# Estimating a small image-force correction from a divided integral

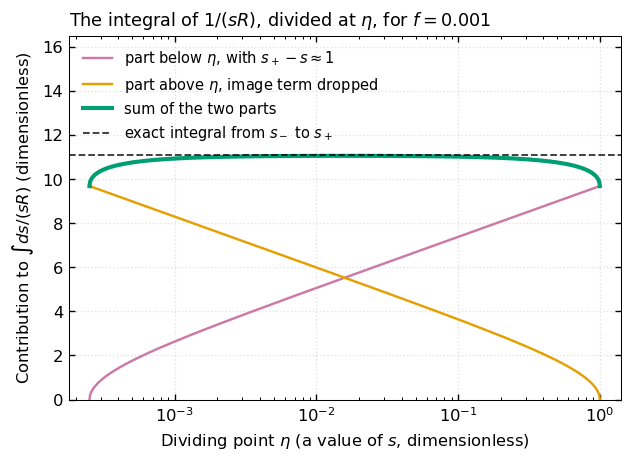

An electron at a metal's Fermi level tunnels through a barrier shaped by a uniform field and its own classical image force. In the leading WKB approximation, the image force multiplies the triangular-barrier exponent by $v(f)$, where $f$ is the squared ratio of Schottky lowering to barrier height. How far is $v$ below 1 at $f=0.001$?

Let $s$ be distance from the metal in units of the triangular barrier's width, and let $R^2=1-s-f/(4s)$ be the barrier divided by its zero-field height, with zeros at $s_\pm$. Since $v=\tfrac32\int R\,ds$, differentiating with respect to $f$ gives

$$v'=-\frac{3}{16}L,\qquad L=\int_{s_-}^{s_+}\frac{ds}{sR}.$$

**Reading the integral.** At $\eta=10^{-2}$, the pink curve stands at $5.1\pm0.1$ and the orange at $6.0\pm0.1$. Adding the errors directly gives $L=11.1\pm0.2$, so the local slope is $v'=-2.08\pm0.04$.

Repeat the reading at $\eta=10^{-1}$: what pink gains, orange loses. This exchange makes the teal plateau, and it is why the arbitrary dividing point drops out of the answer. At either end of the teal curve, one approximation has to serve the whole interval, and the sum falls short.

**Reading the dependence on $f$.** To get $1-v$, we need the slope at every smaller $f$ too. The pink straight section supplies it. In this approximation the lower part depends only on $\eta/f$, so reducing $f$ tenfold slides the pink curve one decade left. The orange values at fixed $\eta$ stay put. The plateau therefore rises by the pink gain per decade.

Take that gain between $10^{-2}$ and $10^{-1}$ and divide it by $\ln 10$. The result is $k=1.0\pm0.1$, and for $0<f'<f$

$$L(f')\approx L(f)+k\ln(f/f').$$

The average of $\ln(f/f')$ over this interval is 1. With $v(0)=1$,

$$1-v\approx\frac{3}{16}f\,(L+k)=\frac{3}{16}(0.001)(12.1\pm0.3)=0.00227\pm0.00006.$$

Direct quadrature of the barrier integral gives $0.002263$, well within the reading error. The added $k$ matters: it records that $v$ falls more steeply at smaller $f$, so the average slope from zero exceeds the local slope in magnitude.

**Where the sensitivity sits.** The pink–orange crossing divides $L$ into equal halves. Read its position as a percentage of the triangular barrier's width: half of the response of $v$ to $f$ comes from that thin layer beside the metal. On the logarithmic axis, the same point lies midway between the turning points.